Unequal base diffusivities and the plasma-spreading speed of a thyristor

The formula v = 2√D/(t₁t₂)^(1/4) contains one lateral diffusivity for two bases. I want to know what replaces D when the bases differ, and how much the speed then changes in a model of a silicon phase-control thyristor rated at 6500 V.

**Model and conventions**

Q₁ is the excess electron charge per area in the p-base and Q₂ the excess hole charge per area in the n-base, both counted positive. Each base feeds the other through its collector current, Q₁/t₁ or Q₂/t₂. I take constant lateral diffusivities D₁ and D₂, a plane front moving along x, no loss linear in charge, and quadratic losses with positive coefficients b₁ and b₂:

∂Q₁/∂t = D₁ ∂²Q₁/∂x² + Q₂/t₂ − b₁Q₁²
∂Q₂/∂t = D₂ ∂²Q₂/∂x² + Q₁/t₁ − b₂Q₂²

The quadratic losses lower the growth per carrier as density rises, so that growth is greatest at low density. They also fix a single uniform on state, with Q₁ = (t₁t₂²b₁²b₂)^(−1/3) and Q₂ = t₂b₁Q₁². The start is a strip of finite width that is on, with the off state Q₁ = Q₂ = 0 outside it.

**Where the assumption enters**

At the leading edge I drop the quadratic terms and rescale to q₁ = Q₁/√t₁ and q₂ = Q₂/√t₂. The coupling becomes symmetric, with rate s = 1/√(t₁t₂) in both directions. An edge of the form exp(σt − λx), with λ > 0, then requires σ to be an eigenvalue of

[ D₁λ²  s ]
[ s  D₂λ² ]

Let D̄ = (D₁ + D₂)/2 and δ = (D₁ − D₂)/2. The larger eigenvalue is

σ(λ) = D̄λ² + √(s² + δ²λ⁴).

Its eigenvector has two positive components. The full equations grow no faster than the linear ones, and growth in each base increases with the charge in the other. A large enough multiple of this exponential therefore stays above the solution, and the front cannot outrun σ(λ)/λ for any λ. The Weinberger–Lewis–Li theorem for cooperative systems supplies the reverse bound. Its conditions are met here: each base feeds the other, the reaction terms lie below their linear parts, and one positive steady state exists. Hence

v = minimum over λ > 0 of σ(λ)/λ.

The assumption D₁ = D₂ = D acts at the square root. It sets δ = 0, so σ = s + Dλ², the minimum lies at λ = √(s/D), and v = 2√(Ds) = 2√D/(t₁t₂)^(1/4). Diffusion then multiplies both charges by the same factor and leaves their ratio to regeneration alone. With δ ≠ 0, diffusion also acts on the ratio.

**First correction**

I keep t₁ and t₂ fixed and measure the mismatch by r = δ/D̄ = (D₁ − D₂)/(D₁ + D₂), which lies between −1 and 1. The reference speed uses the arithmetic mean:

v₀ = 2√(D̄s).

With u = D̄λ²/s, the ratio to be minimised is

σ/(λv₀) = [u + √(1 + r²u²)]/(2√u).

For small r the square root is 1 + r²u²/2, up to terms of order r⁴. At r = 0 the minimum is at u = 1. Moving the minimum by an amount of order r² changes the minimum value at order r⁴, because the slope vanishes there. I can therefore evaluate the r² term at u = 1:

v = v₀ [1 + r²/4 + O(r⁴)].

There is no term linear in r. Exchanging D₁ and D₂ changes the sign of r and leaves σ unaltered, so only r² can appear. The sign of the correction is also fixed: for r ≠ 0 the square root exceeds 1 at every u > 0, so the mismatch raises the speed above v₀.

The eigenvector shows how this happens. At u = 1 its ratio is q₁/q₂ = r + √(1 + r²), or 1 + r to first order. The edge mixture leans towards the base that spreads faster. In units of s, the lean gains r² in diffusive growth and costs r²/2 in regeneration, to leading order. The net gain r²/2 in σ is one quarter of r² relative to σ = 2s, which is the correction above.

**Without the expansion**

To check the truncation I solve the minimum in closed form. Setting the derivative to zero gives

u√(1 + r²u²) = 1 − r²u².

The left side rises with u and the right side does not, so there is one solution. Squaring gives a quadratic in u², whose admissible root is

u*² = 2/[1 + 2r² + √(1 + 8r²)].

Inserting u* in the ratio gives the full factor K(r) = v/v₀. Its expansion is 1 + r²/4 − 11r⁴/32 + …, so the next term has the opposite sign.

K also has a ceiling. At fixed u the ratio rises with |r|, so its minimum does too. At |r| = 1 the formula gives K = 3^(3/4)/2 = 1.140. For any two positive diffusivities, the speed therefore exceeds v₀ by less than 14.0 percent.

Truncating the expansion after r²/4 replaces the full factor K(r) by 1 + r²/4, and the figure shows both against |r|; the transit times and D̄ cancel from this ratio. The curves nearly coincide at small mismatch, then separate as the truncated form rises too steeply. At |r| = 1 it reaches 1.25, while K ends at its ceiling of 1.140.

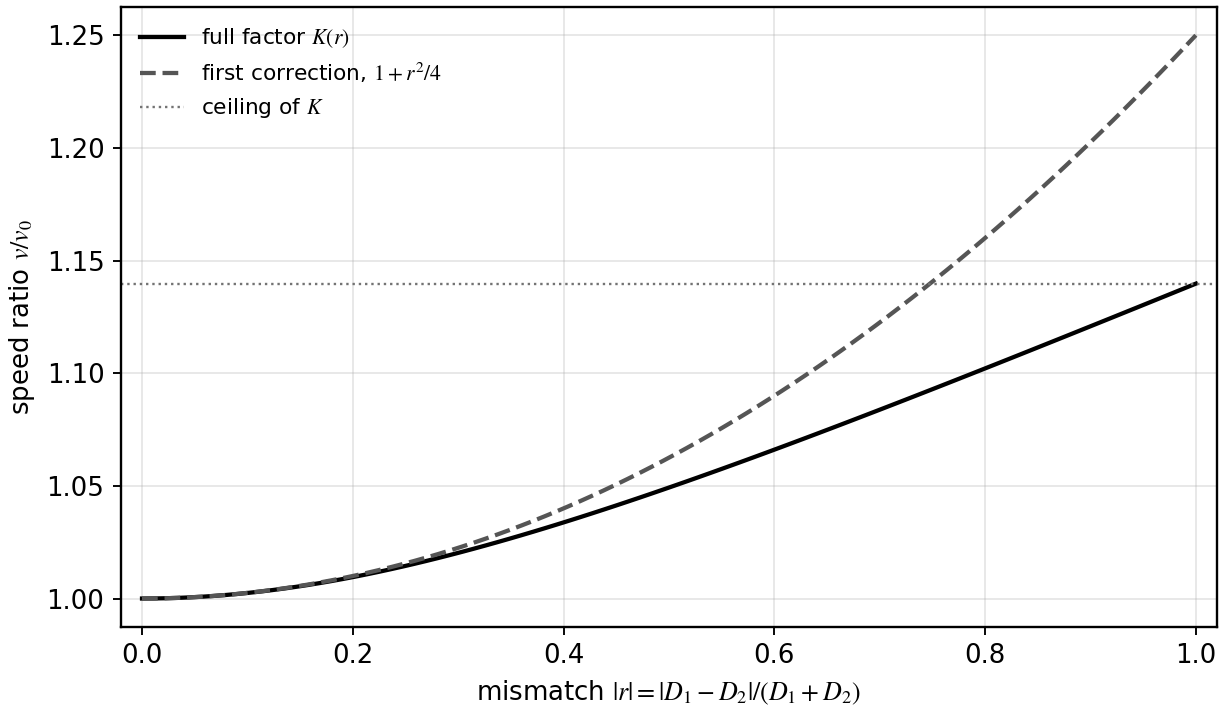

**Size in the thyristor model**

I assume D₁ = 30 cm²/s for electrons in the p-base and D₂ = 12 cm²/s for holes in the n-base. I also assume transit times t₁ = 2 × 10⁻⁶ s and t₂ = 5 × 10⁻⁵ s. The results belong to this model, not to a particular device.

Mean diffusivity: D̄ = 21 cm²/s
Mismatch: r = 0.429
Regeneration rate: s = 1.00 × 10⁵ s⁻¹
Speed with the mean diffusivity: v₀ = 28.98 m/s
First correction, r²/4: 4.59 percent, or 1.33 m/s
Full correction, K − 1: 3.80 percent, or 1.10 m/s
Corrected speed: v = 30.08 m/s

The first correction overshoots the full one, as the negative r⁴ term suggests. Over a distance of 1 cm, a front at constant speed takes 3.450 × 10⁻⁴ s with v₀ and 3.324 × 10⁻⁴ s with v.

The transit times set the speed but cancel from v/v₀. The voltage rating therefore affects the relative correction in this model only if it changes D₁/D₂.

The choice of the single D matters more than the correction itself. If I put the electron value D₁ into the original formula, I get 34.64 m/s, which is 15.1 percent too high. The hole value D₂ gives 21.91 m/s, which is 27.2 percent too low. These errors begin at first order in r, since D₁ = D̄(1 + r) and D₂ = D̄(1 − r). The arithmetic mean removes that order and leaves the r²/4 derived here.

So I keep the original form with D replaced by D̄, and multiply by 1 + r²/4 when the mismatch is to be included:

v ≈ 2√D̄/(t₁t₂)^(1/4) · [1 + (D₁ − D₂)²/(4(D₁ + D₂)²)].